\section*{Dielectric charge in a cycled switch: margin comments}

\paragraph{The question.}
A model capacitive switch with a silicon nitride dielectric is cycled with period $T=0.1$ s and spends the fraction $D=0.5$ of each period down. The dielectric charges with an assumed time $\tau_c=10$ s when the switch is down and discharges with an assumed time $\tau_d=100$ s when it is up. Starting each time from this state, one condition is changed:
\begin{enumerate}
\item[(a)] the down fraction is lowered to 0.1;
\item[(b)] the decay time is halved;
\item[(c)] the charging time is doubled;
\item[(d)] the period is raised to 1 s at fixed down fraction;
\item[(e)] the period is doubled at fixed down time per cycle.
\end{enumerate}
In which direction does the accumulated charge move, and how far?

\paragraph{On the premises.}
Let $Q_m$ be the charge approached when the switch stays down, and let $f=Q/Q_m$. The model is
\begin{equation}
\frac{df}{dt}=\frac{1-f}{\tau_c}\ \text{(down)},\qquad
\frac{df}{dt}=-\frac{f}{\tau_d}\ \text{(up)}.
\label{eq:rates}
\end{equation}
The quantities $Q_m$, $\tau_c$ and $\tau_d$ are constants, independent of charge and cycling; the transit between the two positions takes no time; and $0<D<1$. A change of $f$ is therefore a change of charge in units of a fixed $Q_m$.

\paragraph{On ``the charge settles''.}
Define the two exponents of one cycle,
\begin{equation}
u=\frac{DT}{\tau_c},\qquad v=\frac{(1-D)T}{\tau_d}.
\label{eq:uv}
\end{equation}
Let $f_n$ be the value at the start of the $n$th down phase. Solving \eqref{eq:rates} through the down phase gives $1-(1-f_n)e^{-u}$, and the up phase multiplies this by $e^{-v}$:
\begin{equation}
f_{n+1}=e^{-v}(1-e^{-u})+e^{-(u+v)}f_n .
\label{eq:map}
\end{equation}
The factor in front of $f_n$ is below one, so every starting charge leads to the same repeating cycle. The distance from it shrinks by $e^{-(u+v)}$ per period, which corresponds to the settling time
\begin{equation}
\tau_s=\frac{T}{u+v}=\left(\frac{D}{\tau_c}+\frac{1-D}{\tau_d}\right)^{-1}.
\label{eq:settle}
\end{equation}
The period has cancelled. Here $\tau_s=18.2$ s.

\paragraph{On ``cycling much faster than both''.}
Setting $f_{n+1}=f_n$ in \eqref{eq:map} gives the lowest value $f_-$ of the repeating cycle, and $f_+=e^{v}f_-$ gives the highest:
\begin{equation}
f_-=\frac{e^{u}-1}{e^{u+v}-1},\qquad
f_+=\frac{1-e^{-u}}{1-e^{-(u+v)}} .
\label{eq:extremes}
\end{equation}
As $T\to0$ at fixed $D$, both exponents vanish in a fixed ratio. Both extremes then tend to $u/(u+v)$, which is
\begin{equation}
f=\frac{Q}{Q_m}=\frac{D\,\tau_d}{D\,\tau_d+(1-D)\,\tau_c}.
\label{eq:limit}
\end{equation}
For the starting state this gives $f=0.909$.

\paragraph{On why the decay time multiplies the down fraction.}
Each time constant enters as a rate. In the fast limit $f$ is constant during a cycle, and the gain $D(1-f)/\tau_c$ per unit time balances the loss $(1-D)f/\tau_d$. Hence
\begin{equation}
r\equiv\frac{f}{1-f}=\frac{D}{1-D}\,\frac{\tau_d}{\tau_c},\qquad
1-f=\frac{1}{1+r}.
\label{eq:odds}
\end{equation}
Clearing the denominators in the balance moves $\tau_d$ next to $D$. Equal time constants would give $f=D$; here the slower decay raises $f$ above $D$. The ratio $r$ of filled to unfilled share is a plain product, so the effect of a change can be read from it before any calculation. The starting value is $r=10$.

\paragraph{(a) A smaller down fraction.}
\emph{Reasoning.} Less time is spent charging and more time recovering, so the charge falls. The factor $D/(1-D)$ drops by 9.0, which leaves $r$ slightly above one. The charge should end slightly above half of $Q_m$.

\emph{Calculation.} Equation \eqref{eq:limit} gives $f=0.526$, a fall of 0.383. The level $f=1/2$ requires $r=1$, hence $D=\tau_c/(\tau_c+\tau_d)=0.0909$.

\paragraph{(b) A faster decay.}
\emph{Reasoning.} Charge leaves faster, so $f$ falls. Halving $\tau_d$ halves $r$, but it does not halve $f$. By \eqref{eq:odds} the unfilled share grows by $(1+r)/(1+r/2)$, which is less than 2. That share was below one tenth, so $f$ must fall by less than one tenth.

\emph{Calculation.} The new level is $f=0.833$, a fall of 0.0758.

\paragraph{(c) A slower charging.}
\emph{Reasoning.} Doubling $\tau_c$ also halves $r$, so the final level must equal that of (b). The way there differs: (b) raises one of the two rates in \eqref{eq:settle} and shortens the settling time, whereas (c) lowers one and lengthens it.

\emph{Calculation.} The level is again $f=0.833$. The settling time is 16.7 s in case (b) and 33.3 s in case (c). Both rates in (c) are half of those in (b), which makes the ratio of settling times 2.

\paragraph{(d) A longer period at fixed down fraction.}
\emph{Reasoning.} The period is absent from \eqref{eq:limit}, so the limiting level stays put. What grows is the swing about it. Expanding \eqref{eq:extremes} to first order in $T$ gives
\begin{equation}
f_+-f_-\simeq\frac{uv}{u+v}=\frac{D(1-D)\,T}{D\,\tau_d+(1-D)\,\tau_c},
\label{eq:ripple}
\end{equation}
so the swing should grow in proportion to the period.

\emph{Calculation.} From \eqref{eq:extremes}, without the expansion, the swing rises from 0.0455\% to 0.455\% of $Q_m$. At the longer period the charge runs between $f_-=0.9068$ and $f_+=0.9113$, and the limit 0.9091 lies between them.

This bracketing holds at every period. The functions
\begin{equation}
\frac{1-e^{-z}}{z}=\int_0^1 e^{-zy}\,dy,\qquad
\frac{e^{z}-1}{z}=\int_0^1 e^{zy}\,dy
\label{eq:averages}
\end{equation}
respectively fall and rise with $z>0$. Comparing their values at $z=u$ and $z=u+v$ yields $f_-<u/(u+v)<f_+$.

\paragraph{(e) A longer period at fixed down time.}
\emph{Reasoning.} The frequency is again lowered, but now the added time is all spent up. The down time per cycle is unchanged and the up time triples, so $r$ falls by a factor of 3 and the charge decreases. The unfilled share grows by less than 3 and stays below three tenths, so $f$ remains above seven tenths.

\emph{Calculation.} The down fraction becomes 0.250, and \eqref{eq:limit} gives $f=0.769$, a fall of 0.140. Independence of frequency is thus a statement about fixed $D$. At fixed down time, a change of frequency acts through $D$.

The charge level $f=Q/Q_m$ in the fast-cycling limit is plotted against the down fraction $D$ for $\tau_c=10$ s and $\tau_d=100$ s, 50 s and 10 s, with vertical lines at the down fractions of the starting state and of cases (a) and (e). With the slower decays the curves rise steeply at small $D$ and flatten towards full charge, so the step from the starting state to (e) costs less charge than the further step to (a). The curve for the halved $\tau_d$ also holds for the doubled $\tau_c$ of case (c), since only the ratio of the two times enters.

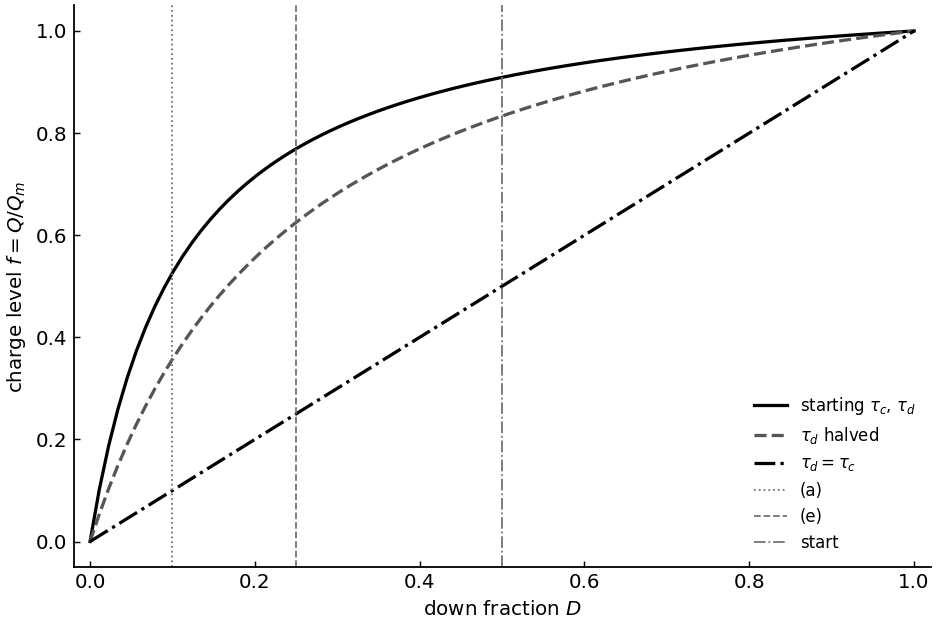

\paragraph{The responses side by side.}
The levels are fast-cycling limits from \eqref{eq:limit}; the settling times come from \eqref{eq:settle}.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $r$ & $f=Q/Q_m$ & $\tau_s$ (s)\\
\hline
Starting state & 10 & 0.909 & 18.2\\
(a) smaller $D$ & 1.11 & 0.526 & 52.6\\
(b) $\tau_d$ halved & 5 & 0.833 & 16.7\\
(c) $\tau_c$ doubled & 5 & 0.833 & 33.3\\
(d) longer $T$, fixed $D$ & 10 & 0.909 & 18.2\\
(e) longer $T$, fixed $DT$ & 3.33 & 0.769 & 30.8\\
\hline
\end{tabular}
\end{center}